## Residual overlay of a heated reticle: a missing demagnification

An anamorphic EUV scanner of numerical aperture 0.55 demagnifies the reticle by $M=$ 8 along the scan direction and by $M_\perp=$ 4 across it. Model the reticle along the scan direction as a free, one-dimensional elastic strip, $-a\le x\le a$, with the steady temperature rise

$$T(x)=T_0\left(1-\frac{x^2}{a^2}\right),\qquad T_0>0. \tag{1}$$

The expansion coefficient $\alpha>0$ is constant, displacements are measured relative to the centre of the strip, and the calculation is to first order in $\alpha T_0$. The wafer axis is oriented so that the reticle point $x$ has its nominal image at $X=x/M$. The overlay error $\delta X$ is the displacement of the printed pattern from an earlier layer lying on the nominal grid. We seek the largest $|\delta X|$ left after translation and linear magnification have been removed by a least-squares fit of uniform weight.

### A wrong attempt

**This attempt contains a faulty line, and its result (6) is wrong.**

Equilibrium makes the axial stress constant along the strip, and the free ends make that constant zero. The strain is therefore $du/dx=\alpha T(x)$, and the displacement is

$$u(x)=\alpha T_0\left(x-\frac{x^3}{3a^2}\right). \tag{2}$$

Since $u$ is odd, the fitted translation vanishes. Minimising $\int_{-a}^{a}(u-mx)^2\,dx$ gives the magnification term

$$m=\frac{\int_{-a}^{a}xu\,dx}{\int_{-a}^{a}x^2\,dx}=\frac{8\alpha T_0a^3/15}{2a^3/3}=\frac45\,\alpha T_0. \tag{3}$$

With $s=x/a$, the residual is

$$r=u-mx=\alpha T_0a\left(\frac{s}{5}-\frac{s^3}{3}\right). \tag{4}$$

The attempt takes this residual as the overlay error,

$$\delta X=r\qquad\text{(wrong)}, \tag{5}$$

and evaluates it at the ends, $s=\pm1$:

$$|\delta X|_{\max}=\frac{2}{15}\,\alpha T_0a\qquad\text{(wrong)}. \tag{6}$$

### The symptom

Equation (6) does not contain $M$. If the demagnification were increased for the same reticle, the printed field would shrink while its supposed distortion kept the same length.

The strain of the printed pattern, $\varepsilon=d(\delta X)/dX$, turns this suspicion into a contradiction. Imaging divides a short segment and its elongation by the same factor, so their ratio passes from reticle to wafer unchanged. A magnification correction then subtracts a constant, leaving $\varepsilon=\alpha T-m$. Whatever the value of $m$, the strains at the centre and at the ends must differ by

$$\varepsilon_{\text{centre}}-\varepsilon_{\text{end}}=\alpha T_0. \tag{7}$$

Equations (4) and (5), with $dx/dX=M$, give instead

$$\varepsilon=M\frac{dr}{dx}=M\alpha T_0\left(\frac15-s^2\right),$$

for which the difference is $M\alpha T_0$. The attempt thus prints a strain variation $M$ times as large as the one that the heating produces.

### The faulty line

Equations (2) to (4) are correct statements about the reticle. The fault lies in (5), which equates a length on the reticle with a length on the wafer. The dimensionless coefficient $m$ is the same in both planes, but a displacement must be divided by the demagnification of the direction in which it points.

### The mended derivation

Heating moves a feature from $x$ to $x+u(x)$ and its image from $x/M$ to $[x+u(x)]/M$. On the wafer the field has half-length $b=a/M$, and the uncorrected displacement is

$$U(X)=\frac{u(MX)}{M}=\alpha T_0\left(X-\frac{X^3}{3b^2}\right).$$

This is (2) with $x$ and $a$ replaced by $X$ and $b$. The fit over $-b\le X\le b$ therefore again gives zero translation and $m=4\alpha T_0/5$. Since $X/b=s$,

$$\delta X=U-mX=\frac{\alpha T_0a}{M}\left(\frac s5-\frac{s^3}{3}\right)=-\frac{2\alpha T_0a}{15M}\,P_3(s), \tag{8}$$

where $P_3(s)=(5s^3-3s)/2$ is the Legendre polynomial of third degree. It is orthogonal to $1$ and $s$ on $[-1,1]$, as the least-squares residual must be. Differentiation gives $\varepsilon=\alpha T_0(1/5-s^2)$, which satisfies (7).

The interior extrema lie where this strain vanishes, at $s=\pm1/\sqrt5$. There $|P_3|=1/\sqrt5$, whereas $|P_3|=1$ at the ends. The largest error is therefore at the ends, where it points towards the centre of the field:

$$\boxed{|\delta X|_{\max}=\frac{2\alpha T_0a}{15M}} \tag{9}$$

### The size of the error

Take a strip of half-length $a=$ 66 mm, so that $b=$ 8.25 mm. For a model low-expansion reticle assume $\alpha=$ 2.0 × 10⁻⁸ K⁻¹ and $T_0=$ 5 K, and assume an overlay allowance $B=$ 0.15 nm for this effect.

The end of the strip moves by $2\alpha T_0a/3=$ 4.40 nm, and its uncorrected image by 0.550 nm. The fitted magnification term is $m=$ 8.0 × 10⁻⁸. The table gives the largest residual and the peak temperature rise at which it would reach $B$; by (9), the correct value of this rise is $15MB/(2\alpha a)$.

| Treatment | Largest residual (nm) | Permitted $T_0$ (K) |
|---|---|---|
| No division (wrong) | 0.880 | 0.852 |
| Division by $M_\perp$ (wrong direction) | 0.220 | 3.41 |
| Division by $M$ (correct) | 0.110 | 6.82 |

Omitting the division overstates the model's overlay error by a factor of 8, or by 0.770 nm, and understates the permitted temperature rise by the same factor. Dividing by the cross-scan demagnification still leaves the error too large by a factor of 2. Both wrong values exceed the allowance, while the correct residual of 0.110 nm lies within it.

The position $s=X/b$ runs from one end of the field to the other in the plot, which shows the residual of each treatment for $a=$ 66 mm, $\alpha=$ 2.0 × 10⁻⁸ K⁻¹ and $T_0=$ 5 K against the allowance $\pm B$, with $B=$ 0.15 nm. All three curves have the shape of $-P_3(s)$, with interior extrema at $s=\pm1/\sqrt5$ and the largest magnitude at the ends. The undivided residual exceeds the allowance both around the interior extrema and towards the ends, the one divided by $M_\perp$ exceeds it only near the ends, and the correct residual (8) stays within it over the whole field.

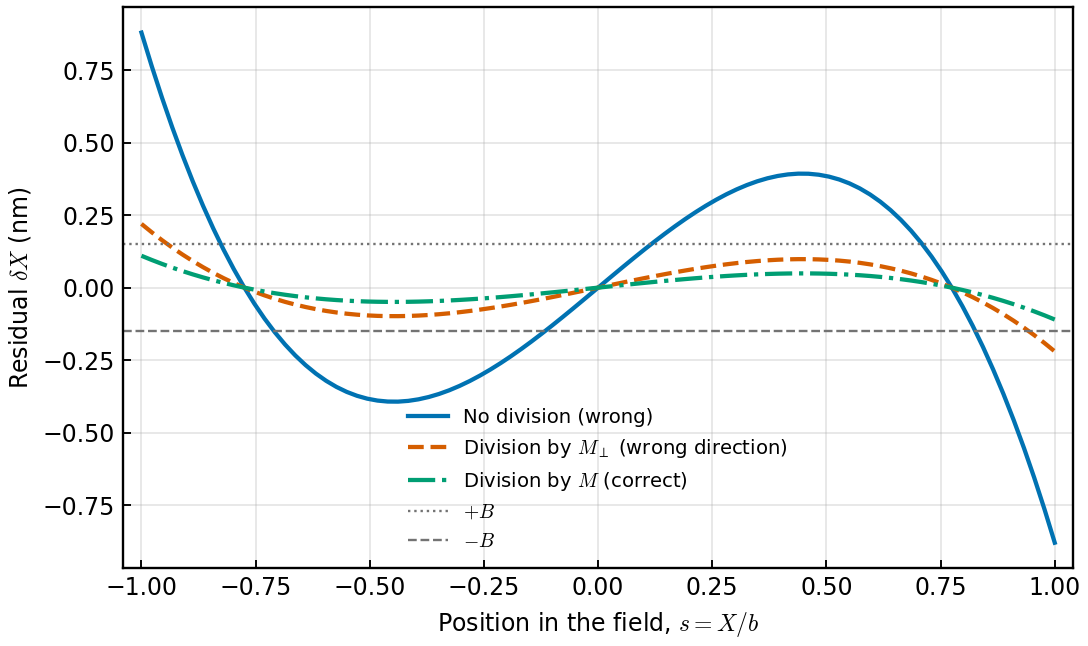

